Dear colleague,

In the model treated here, islands exchange atoms during purges, so their mean radius grows with the accumulated purge time. The problem below turns one intermediate reading into a forecast and a purge limit. It concerns a model of Cu islands on SiO2 at raised stage temperature; its results are the model's.

## Problem

A stage is held at 600 K. The mean base radius of the islands is 60 nm at the start and 72 nm after 200 purges of 10 s each. Take an assumed surface energy $\gamma=$ 1.5 J/m² and an assumed atomic volume $\Omega=$ 0.012 nm³.

For transport limited by (i) attachment at the island perimeter and (ii) surface diffusion, find

1. the mean radius after 2000 such purges, with the fractions of island number and covered area that remain;
2. the purge length for which the mean radius reaches 90 nm after 2000 purges;
3. in case (i), the rate at which atoms leave a unit length of straight perimeter.

**Premises.** The islands are hemispheres and exchange atoms through the adatom layer on the oxide. One mean adatom density $\bar c$ serves them all, and the layer is quasi-steady. Ripening runs during purges; doses leave the radii unchanged, and their added mass is set to zero. The total island volume is therefore conserved, with changes in the adatom layer's content set aside. Temperature and surface condition are the same in every purge, and the size distribution is self-similar from the start.

## Solution

**Adatom density at an island.** A hemisphere of radius $r$ has volume $V=2\pi r^3/3$. Its contact angle is a right angle, so by Young's law the base contributes no net surface energy, and the energy that varies is $2\pi r^2\gamma$. Adding one atom therefore costs

$$\Omega\,\frac{d(2\pi r^2\gamma)}{dV}=\frac{2\gamma\Omega}{r}.$$

For a dilute adatom layer, the equilibrium density at the perimeter is $c_0\exp(\lambda/r)$, with $\lambda=2\gamma\Omega/(k_BT)$ and $c_0$ the density beside a very large island. The model keeps the first order at every radius:

$$c_r=c_0\left(1+\frac{\lambda}{r}\right).$$

Here $\lambda=$ 4.35 nm, and $\lambda/\bar r_0=$ 0.0724 at the initial mean radius $\bar r_0$.

**Growth of one island.** Define the critical radius $r_*$ by $\bar c=c_0(1+\lambda/r_*)$. An island with $r=r_*$ neither grows nor shrinks.

*Perimeter attachment.* With an attachment speed $k$, the volume gain is $\dot V=2\pi r\,k\,\Omega(\bar c-c_r)$. Since $\dot V=2\pi r^2\dot r$,

$$\dot r=\frac{A_3}{r^2}\left(\frac{r}{r_*}-1\right),\qquad A_3=k c_0\Omega\lambda .$$

*Surface diffusion.* Around an island the steady density is $c_r+(\bar c-c_r)\ln(\rho/r)/\Lambda$, where $\rho$ is the distance from its centre and $\Lambda$ is the logarithm of the ratio of outer capture radius to $r$. With diffusivity $D$, the inflow is $2\pi D(\bar c-c_r)/\Lambda$. Hence

$$\dot r=\frac{A_4}{r^3}\left(\frac{r}{r_*}-1\right),\qquad A_4=\frac{D c_0\Omega\lambda}{\Lambda}.$$

I take $\Lambda$ as one constant for all islands and the whole run. The fourth-power law below rests on this premise.

Both cases have the form $\dot r=A_q\,r^{1-q}(r/r_*-1)$, with $q=3$ for attachment and $q=4$ for diffusion. The unit of $A_q$ is length$^q$ per time.

**From one island to the mean.** Let $u=r/r_*$ and let $\tau$ be the accumulated purge time. Then

$$r_*^q\,\frac{du}{d\tau}=A_q\,u^{1-q}(u-1)-u\,r_*^{q-1}\frac{dr_*}{d\tau}.$$

A distribution of $u$ that keeps its shape requires the right side to be free of time. So $r_*^{q-1}\,dr_*/d\tau=\beta A_q$ with constant $\beta$, and integration gives

$$r_*^q(\tau)=r_*^q(0)+q\beta A_q\tau .$$

Values of $u$ that stay fixed satisfy $\beta=(u-1)/u^q$. By the self-similar regime I mean the Lifshitz–Slyozov–Wagner branch, on which the two solutions of this equation merge. They merge at the maximum of the right side, at $u=q/(q-1)$, so

$$\beta=\frac{(q-1)^{q-1}}{q^q},\qquad q\beta=\left(\frac{q-1}{q}\right)^{q-1}.$$

Thus $q\beta=4/9$ for attachment and $27/64$ for diffusion.

Because the distribution of $u$ is fixed, $\bar r=m_q r_*$ with constant $m_q$. Each purge of length $t$ therefore adds the same amount $B_qt$ to $\bar r^q$, and $n$ purges give

$$\boxed{\bar r_n^{\,q}=\bar r_0^{\,q}+B_q\,n\,t},\qquad B_q=m_q^q\left(\frac{q-1}{q}\right)^{q-1}A_q .$$

For $q=3$, volume conservation requires $\sum r^2\dot r=A_3\sum(r/r_*-1)=0$. Hence $\bar r=r_*$, $m_3=1$ and $B_3=4A_3/9$.

**Rate constants from the reading.** The accumulated time at the reading is 200 × 10 s = 2000 s. Therefore

- $B_3=(\bar r_{\rm read}^3-\bar r_0^3)/\tau_{\rm read}=$ 78.6 nm³/s;
- $B_4=(\bar r_{\rm read}^4-\bar r_0^4)/\tau_{\rm read}=$ 6960 nm⁴/s.

**1. Forecast.** After 2000 purges the accumulated time is 20000 s. The boxed law gives

$$\bar r_n=\left(\bar r_0^{\,q}+B_q n t\right)^{1/q}.$$

At fixed shape of the distribution, the total volume is proportional to $N\bar r^3$, where $N$ is the number of islands per area. Its conservation gives $N_n/N_0=(\bar r_0/\bar r_n)^3$. The covered area is proportional to $N\bar r^2$, so it changes by the factor $\bar r_0/\bar r_n$.

| Limiting step | Mean radius (nm) | Number remaining | Covered area remaining |
|---|---|---|---|
| Attachment, $q=3$ | 121 | 0.121 | 0.494 |
| Diffusion, $q=4$ | 111 | 0.158 | 0.540 |

The two forecasts, which agree at the intermediate reading, now differ by 10.3 nm. A second reading at this point can be compared with both. In either case ripening uncovers oxide and so works against film closure.

The two growth curves nearly coincide up to the reading at 2000 s and then separate, with attachment giving the larger mean radius. They show $\bar r$ against the accumulated purge time $\tau$ at 600 K, with $B_3$ and $B_4$ held at the values found from the two given radii, which are marked as points.

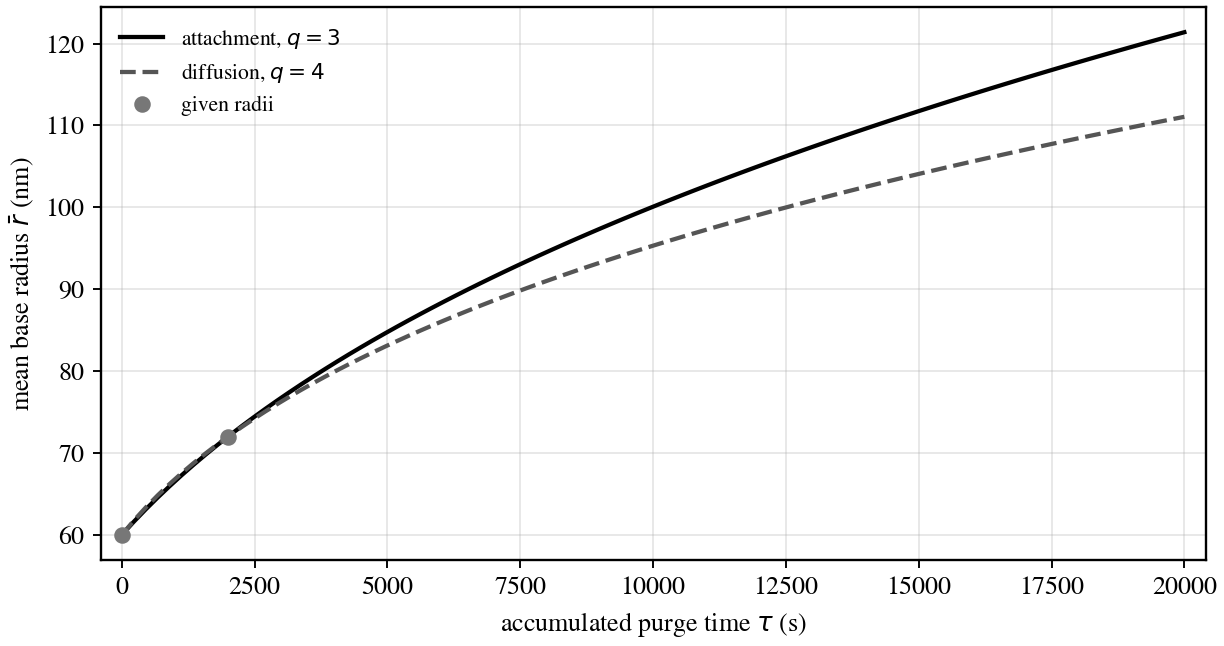

**2. Purge length.** Solving the law for $t$ at the target radius $\bar r_{\rm max}$ gives

$$t_q=\frac{\bar r_{\rm max}^{\,q}-\bar r_0^{\,q}}{B_q\,n}.$$

The units are nm$^q$ divided by nm$^q$/s, which leaves seconds. The results are $t_3=$ 3.26 s and $t_4=$ 3.78 s. Since $\bar r_n$ rises with $t$, the shorter purge, $t_3$, keeps the mean radius at or below 90 nm in both cases.

**3. Exchange at the perimeter.** At a straight edge in equilibrium, atoms leave at the rate at which they attach, $kc_0$ per unit length. From $B_3=4kc_0\Omega\lambda/9$,

$$k c_0=\frac{9B_3}{4\,\Omega\,\lambda}.$$

The units are (nm³/s)/(nm³ · nm) = 1/(nm s), and the value is 3390 atoms per nanometre of perimeter per second. It rests on the assumed $\gamma$ and $\Omega$, whereas the answers to parts 1 and 2 follow from the radii and times.

For your cycle design, the law contains $n$ and $t$ through their product alone. Under the stated premises, halving the purge length while doubling the number of purges leaves the mean radius unchanged.